\section{Slope factor of a germanium p-channel MOSFET}

The slope factor $n$ is the change in gate voltage per unit change in surface band bending. For a p-channel transistor on a uniformly doped n-type body, write $u$ for the gate drive beyond flat band, $\psi$ for the band bending at the interface and $\gamma$ for the body coefficient. In weak inversion
\begin{equation}
\psi=\left[-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+u}\,\right]^2,
\qquad
n=\frac{du}{d\psi}=1+\frac{\gamma}{2\sqrt{\psi}} .
\label{result}
\end{equation}
At the threshold reference $\psi_0=2\phi_F+V_{BS}$ this function has the value
\begin{equation}
n_0=1+\frac{\gamma}{2\sqrt{2\phi_F+V_{BS}}} .
\label{nzero}
\end{equation}
If the holes are treated as a sheet at the interface, the gate swing is $S=n\phi_t\ln 10$ and the ratio of body to gate transconductance is $g_{mb}/g_m=n-1$. Both derivations below give these relations, and both give the same correction for the finite depth of the hole layer.

\section{Conventions and shared premises}

A double index means a difference, $V_{XY}=V_X-V_Y$, with $G$, $B$, $S$ and $D$ for gate, body, source and drain. The p-type source is reverse biased against the n-type body when $V_{BS}>0$. The gate drive is
\begin{equation}
u=V_{FB}-V_{GB}=V_{FB}+V_{SG}+V_{BS},
\label{drive}
\end{equation}
where $V_{FB}$ is the flat-band value of $V_{GB}$, and $u>0$ in depletion.

Let $x$ be the depth below the interface. The band bending $\psi(x)$ is the potential deep in the body minus the potential at $x$, and $\psi=\psi(0)$. The donor density is $N$, the permittivity of the semiconductor is $\varepsilon$, and the insulator capacitance per area is $C$. Further,
\begin{equation}
\gamma=\frac{\sqrt{2q\varepsilon N}}{C},\qquad
\phi_t=\frac{k_BT}{q},\qquad
\phi_F=\phi_t\ln\frac{N}{n_i},
\end{equation}
with $n_i$ the intrinsic density.

The shared premises are these.
\begin{itemize}
\item The donors are uniform and fully ionised. A layer of depth $W$ is free of electrons, and the body beyond it is neutral.
\item The electrostatics is one-dimensional. Interface charge and $V_{FB}$ do not depend on bias.
\item The hole charge is left out of the balance that fixes $\psi$.
\item Holes obey Boltzmann statistics. Their quasi-Fermi potential lies $V_c$ below that of the body electrons and is constant in depth.
\item The channel is long, the hole mobility $\mu$ is constant, and no carriers are generated or lost in the channel.
\end{itemize}

Weak inversion denotes the range $\phi_F+V_{BS}<\psi<2\phi_F+V_{BS}$. The equilibrium hole density deep in the body is $n_i^2/N=Ne^{-2\phi_F/\phi_t}$, so in the depletion layer
\begin{equation}
p(x)=N\exp\frac{\psi(x)-2\phi_F-V_c}{\phi_t}.
\label{holes}
\end{equation}
The hole charge per area is $P=q\int p\,dx$. To evaluate it, $\psi(x)$ is replaced by its tangent $\psi-Fx$ at the interface, where $F$ is the surface field, and the integral is extended to infinity.

For channel width $Z$ and length $L$, the current from source to drain at position $y$ is $I=Z\mu P\,dV_c/dy$. Since $\psi$ does not depend on $y$, $P$ varies as $e^{-V_c/\phi_t}$. Integration from $V_c=V_{BS}$ to $V_c=V_{BS}+V_{SD}$ gives
\begin{equation}
I=\frac{Z}{L}\,\mu\phi_t P_S\left(1-e^{-V_{SD}/\phi_t}\right),
\label{current}
\end{equation}
where $P_S$ is the hole charge at the source end. At fixed $V_{SD}$ the relative change of $I$ therefore equals that of $P_S$. The transconductances are
\begin{equation}
g_m=\frac{\partial I}{\partial V_{SG}},\qquad
g_{mb}=-\frac{\partial I}{\partial V_{BS}},
\end{equation}
the first at fixed $V_{BS}$, the second at fixed $V_{SG}$, and both at fixed $V_{SD}$.

\section{First derivation: Poisson equation and gate balance}

\subsection{Band bending from gate drive}

The ionised donors have charge density $qN$. Because $\psi(x)$ is minus the local potential plus a constant, Poisson's equation reads
\begin{equation}
\frac{d^2\psi(x)}{dx^2}=\frac{qN}{\varepsilon},\qquad 0<x<W .
\end{equation}
Both $\psi(x)$ and its slope vanish at $x=W$. Two integrations give
\begin{equation}
\psi(x)=\frac{qN}{2\varepsilon}(W-x)^2,\qquad
\psi=\frac{qNW^2}{2\varepsilon},\qquad
F=\frac{qNW}{\varepsilon}=\frac{2\psi}{W}.
\label{profile}
\end{equation}
The depletion charge per area is $qNW=\sqrt{2q\varepsilon N\psi}=\gamma C\sqrt{\psi}$. An equal and opposite charge on the gate produces an insulator drop $\gamma\sqrt{\psi}$. The gate drive is the sum of the two drops:
\begin{equation}
u=\psi+\gamma\sqrt{\psi}.
\label{balance}
\end{equation}
This is a quadratic equation for $\sqrt{\psi}$. Its non-negative root is
\begin{equation}
\sqrt{\psi}=-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+u},
\end{equation}
and its square is the first part of \eqref{result}. Differentiating \eqref{balance} gives $n=1+\gamma/(2\sqrt{\psi})$. In terms of the gate drive,
\begin{equation}
\frac{1}{n}=\frac{d\psi}{du}=1-\frac{\gamma}{2\sqrt{\gamma^2/4+u}} .
\end{equation}
Thus $n$ falls as the gate drive rises. Inserting $\psi=\psi_0$ gives \eqref{nzero}.

\subsection{Current and transconductances}

With the tangent profile, the hole charge at the source end is
\begin{equation}
P_S=\frac{qN\phi_t}{F}\,e^{\eta}=C_d\phi_t e^{\eta},\qquad
\eta=\frac{\psi-2\phi_F-V_{BS}}{\phi_t},\qquad
C_d=\frac{\varepsilon}{W}=\frac{\gamma C}{2\sqrt{\psi}} .
\label{sheet}
\end{equation}
The prefactor varies as $\psi^{-1/2}$. Hence $\ln P_S$ changes with $\psi$ at the rate
\begin{equation}
\frac{\partial\ln P_S}{\partial\psi}=\frac{\lambda}{\phi_t},\qquad
\lambda=1-\frac{\phi_t}{2\psi}.
\end{equation}
A step in $V_{SG}$ changes $u$ by the same amount, so
\begin{equation}
\frac{g_m}{I}=\frac{\lambda}{n\phi_t}.
\label{gm}
\end{equation}
A step in $V_{BS}$ at fixed $V_{SG}$ also changes $u$ by the same amount, by \eqref{drive}, but it lowers the hole quasi-Fermi potential relative to the body as well. Therefore
\begin{equation}
\frac{g_{mb}}{I}=\frac{1}{\phi_t}\left(1-\frac{\lambda}{n}\right).
\end{equation}
The ratio and the gate swing $S=dV_{SG}/d\log_{10}I$ follow:
\begin{equation}
\frac{g_{mb}}{g_m}=\frac{n}{\lambda}-1,\qquad
S=\frac{n}{\lambda}\,\phi_t\ln 10 .
\label{full}
\end{equation}
In the sheet limit $\phi_t/\psi\to0$, $\lambda$ becomes 1. Then $g_{mb}/g_m=n-1$, and $S/\phi_t=n\ln10$.

\section{Second derivation: energy minimum and shared image charge}

This route does not solve for the potential profile first. It finds $W$ from an energy minimum and then asks which electrode holds the image of a small charge placed in the channel.

\subsection{Energy with a test sheet}

Place a small positive charge $\sigma$ per area at depth $a<W$, taken from the body. By Gauss's law the gate charge has magnitude $Q_g=qNW+\sigma$. The displacement, counted towards the gate, is $qN(W-x)+\sigma$ for $x<a$ and $qN(W-x)$ for $a<x<W$. The field energy minus the work done by the voltage source, per area, is
\begin{equation}
\begin{aligned}
\Phi={}&\frac{(qNW+\sigma)^2}{2C}
+\frac{1}{2\varepsilon}\int_0^a\left[qN(W-x)+\sigma\right]^2dx\\
&+\frac{1}{2\varepsilon}\int_a^W\left[qN(W-x)\right]^2dx-u\,(qNW+\sigma).
\end{aligned}
\label{energy}
\end{equation}
Bias-independent terms linear in the gate charge are contained in $u$ through $V_{FB}$. With fixed electrode voltages, the body electrons settle at the minimum of $\Phi$ with respect to $W$. Setting the derivative to zero gives
\begin{equation}
\frac{qNW+\sigma}{C}+\frac{qNW^2}{2\varepsilon}+\frac{\sigma a}{\varepsilon}=u .
\label{stationary}
\end{equation}
At $\sigma=0$ the second derivative is $(qN)^2(1/C+W/\varepsilon)>0$, so this is a minimum. Its positive root is
\begin{equation}
W=-\frac{\varepsilon}{C}+\sqrt{\frac{\varepsilon^2}{C^2}+\frac{2\varepsilon u}{qN}} .
\label{width}
\end{equation}

\subsection{Reciprocity}

Let $\Phi_{\min}(u,\sigma)$ be the minimum value. Since $\partial\Phi/\partial W=0$ there, its first derivatives are the explicit ones:
\begin{equation}
\frac{\partial\Phi_{\min}}{\partial u}=-Q_g,\qquad
\frac{\partial\Phi_{\min}}{\partial\sigma}=-\psi(a).
\end{equation}
The second holds because $-\partial\Phi/\partial\sigma$ is $u$ minus the drops between the gate and depth $a$. The mixed second derivatives are equal, hence
\begin{equation}
\frac{\partial\psi(a)}{\partial u}=\frac{\partial Q_g}{\partial\sigma}\equiv s(a).
\end{equation}
The control of the gate over the potential at $a$ equals the share of the image charge that sits on the gate.

To find this share, differentiate \eqref{stationary} at fixed $u$ and set $\sigma=0$:
\begin{equation}
qN\frac{\partial W}{\partial\sigma}=-\frac{1/C+a/\varepsilon}{1/C+W/\varepsilon}.
\end{equation}
Adding the direct term 1 gives
\begin{equation}
s(a)=\frac{W-a}{W+\varepsilon/C}.
\label{share}
\end{equation}
For a sheet at the interface, $a=0$ and $s(0)=d\psi/du=1/n$. Thus
\begin{equation}
n=1+\frac{\varepsilon}{CW}.
\label{capform}
\end{equation}
At $\sigma=0$ and $a=0$, $-\partial\Phi/\partial\sigma=u-qNW/C$, which by \eqref{stationary} equals $qNW^2/(2\varepsilon)$. This is $\psi$. Substituting \eqref{width} into it gives the square in \eqref{result}, and substituting $W=\sqrt{2\varepsilon\psi/(qN)}$ into \eqref{capform} gives $n=1+\gamma/(2\sqrt{\psi})$. At $\psi=\psi_0$ it becomes \eqref{nzero}.

\subsection{Transconductances as image shares}

By \eqref{holes}, a small gate step $\delta u$ changes $\ln P_S$ by $\langle s\rangle\,\delta u/\phi_t$, where the average runs over the holes. A body step $\delta V_{BS}$ at fixed $V_{SG}$ changes $\ln P_S$ by $(\langle s\rangle-1)\,\delta V_{BS}/\phi_t$. Therefore
\begin{equation}
\frac{g_{mb}}{g_m}=\frac{1-\langle s\rangle}{\langle s\rangle}.
\end{equation}
This is the body share of the image charge divided by the gate share. For a sheet at the interface $\langle s\rangle=1/n$, and the ratio is $n-1$. The swing is $\phi_t\ln10/\langle s\rangle=n\phi_t\ln10$.

For the tangent profile the hole density falls as $e^{-x/\ell}$ with $\ell=\phi_t/F$. Gauss's law gives $F=qNW/\varepsilon=2\psi/W$, so $\ell/W=\phi_t/(2\psi)$. Because \eqref{share} is linear in depth, its average is its value at $a=\ell$:
\begin{equation}
\langle s\rangle=\frac{W-\ell}{W+\varepsilon/C}=\frac{\lambda}{n}.
\end{equation}
Equations \eqref{full} are recovered. The factor $\lambda$, which came from a prefactor in the first derivation, is here the effect of the mean depth of the holes.

\section{What body bias does to the swing}

Compare states of equal current and equal $V_{SD}$. Equation \eqref{sheet} then requires $\psi-V_{BS}-\tfrac12\phi_t\ln\psi$ to stay constant, so
\begin{equation}
\frac{d\psi}{dV_{BS}}=\frac{1}{\lambda}>0\qquad\text{for }\psi>\phi_t/2 .
\end{equation}
Reverse body bias raises $\psi$. As $\psi$ rises, $n$ falls and $\lambda$ rises, so $S$ in \eqref{full} falls.

The threshold reference moves as well. Inserting $\psi_0$ into \eqref{balance} and using \eqref{drive} gives
\begin{equation}
V_{SG,0}=2\phi_F-V_{FB}+\gamma\sqrt{2\phi_F+V_{BS}},\qquad
\frac{dV_{SG,0}}{dV_{BS}}=n_0-1 .
\label{shift}
\end{equation}

\section{Numbers for a model device}

The temperature is 300~K. The static relative permittivity of germanium is 16.2 (compiled value at 300~K, Ioffe Institute). The device parameters are assumed: $N=$ 10¹⁷~cm$^{-3}$, $2\phi_F=$ 0.45~V, and a gate insulator of relative permittivity 8 and thickness 10~nm. The choice of $N$ and $2\phi_F$ implies a model value $n_i=$ 1.66 × 10¹³~cm$^{-3}$. The definitions give $\phi_t=$ 25.9~mV and $\gamma=$ 0.303~V$^{1/2}$.

\subsection{Gate sweep at zero body bias}

Each row starts from $u$, finds $\psi$ and $n$ from \eqref{result}, and then $S$ from \eqref{full}.

\begin{center}
\begin{tabular}{cccc}
\hline
$u$ (V) & $\psi$ (V) & $n$ & $S$ (mV/decade)\\
\hline
0.40 & 0.249 & 1.303 & 81.8\\
0.48 & 0.311 & 1.271 & 79.0\\
0.56 & 0.375 & 1.247 & 76.9\\
\hline
\end{tabular}
\end{center}

All three points lie in weak inversion, and the slope factor falls along the sweep. The logarithm of the current is therefore curved as a function of gate voltage.

\subsection{Body bias at a fixed distance from threshold}

Now hold $\psi$ at 0.1~V below $\psi_0$. The column $n_0$ uses \eqref{nzero}, and $n$ uses the actual $\psi$. The last two columns compare the sheet limit with \eqref{full}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V_{BS}$ (V) & $n_0$ & $n$ & $S$ (mV/decade) & $n-1$ & $n/\lambda-1$\\
\hline
0 & 1.226 & 1.256 & 77.6 & 0.256 & 0.304\\
0.5 & 1.155 & 1.164 & 70.4 & 0.164 & 0.182\\
1.0 & 1.126 & 1.130 & 67.9 & 0.130 & 0.141\\
\hline
\end{tabular}
\end{center}

The swing falls from row to row. The price follows from \eqref{shift}: going from zero to 0.5~V of reverse bias raises $V_{SG,0}$ by 92.0~mV.

Reverse body bias $V_{BS}$ is varied from 0 to 1.0~V in the plot of the gate swing $S$, with $\psi$ held 0.1~V below $\psi_0$ and the temperature, doping, $2\phi_F$ and insulator of the model device fixed. Both the full result \eqref{full} and the sheet limit fall, most steeply at small bias. The gap between them narrows from 2.9 to 0.7~mV/decade.

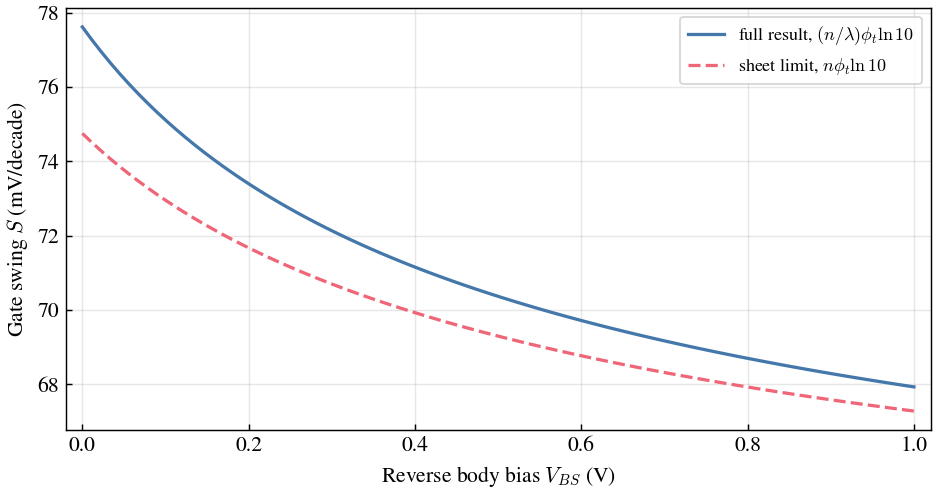

The small $2\phi_F$ acts through \eqref{nzero}. At zero body bias and fixed $\gamma$, $n_0-1$ varies as $(2\phi_F)^{-1/2}$. Its relative sensitivity to body bias is
\begin{equation}
\frac{d\ln(n_0-1)}{dV_{BS}}=-\frac{1}{2(2\phi_F+V_{BS})},
\end{equation}
whose magnitude at $V_{BS}=0$ grows as $2\phi_F$ is reduced.

\subsection{The omitted hole charge}

Adding $P_S$ to the depletion charge in \eqref{balance} changes the local slope to
\begin{equation}
\frac{du}{d\psi}=1+\frac{1}{C}\left(C_d+\frac{\partial P_S}{\partial\psi}\right)
=1+(n-1)\left(1+\lambda e^{\eta}\right).
\end{equation}
For the slope, the omission is thus justified if $\lambda e^{\eta}\ll1$. At $\psi_0$, where $\eta=0$, the hole capacitance is the fraction $\lambda$ of the depletion capacitance. The value $n_0$ counts the depletion charge alone. In the first row of the body-bias table, $\lambda e^{\eta}=$ 0.020.

\section{Two design exercises}

\textbf{Halving the body factor.} Which reverse body bias halves $n_0-1$ from its value at $V_{BS}=0$? By \eqref{nzero} the sum $2\phi_F+V_{BS}$ must grow fourfold, so $V_{BS}=3(2\phi_F)=$ 1.35~V. The coefficient $\gamma$ cancels.

\textbf{Choosing the insulator.} Which insulator thickness $t$ gives $n_0-1=$ 0.1 at $V_{BS}=0$? With relative permittivities $\varepsilon_r$ for the semiconductor and $\varepsilon_i$ for the insulator, \eqref{capform} becomes
\begin{equation}
n_0-1=\frac{\varepsilon_r t}{\varepsilon_i W_0},\qquad
W_0=\sqrt{\frac{2\varepsilon(2\phi_F)}{qN}} .
\end{equation}
For the model device $W_0=$ 89.8~nm, and the required thickness is $t=$ 4.43~nm.

\section{What each route assumes}

Both routes use the shared premises: a sharp depletion edge, full ionisation, bias-independent flat band, Boltzmann holes too few to affect $\psi$, and the current law \eqref{current}. Both use the tangent profile for the correction $\lambda$. The simpler relations $S=n\phi_t\ln10$ and $g_{mb}/g_m=n-1$ add the premise of a hole sheet at the interface.

The first route assumes that Poisson's equation can be integrated with known charge and edge conditions. Uniform doping enters at once, through the parabolic profile and the square-root charge. The slope factor is then a derivative of the resulting gate balance.

The second route assumes that the body electrons reach the minimum of \eqref{energy} at fixed electrode voltages, with their thermal energy left out, and that the minimum energy is smooth enough for its mixed derivatives to be equal. Uniform doping is needed to turn $W$ into $\psi$ and $\gamma$. It is not needed for the image share: if $N$ depends on depth, the small change of depletion charge at the edge is $qN(W)\,dW$, and it obeys the same linear relation that led to \eqref{share}. Equation \eqref{capform} therefore also holds for a depth-dependent donor profile, with $W$ the depletion depth at the bias considered.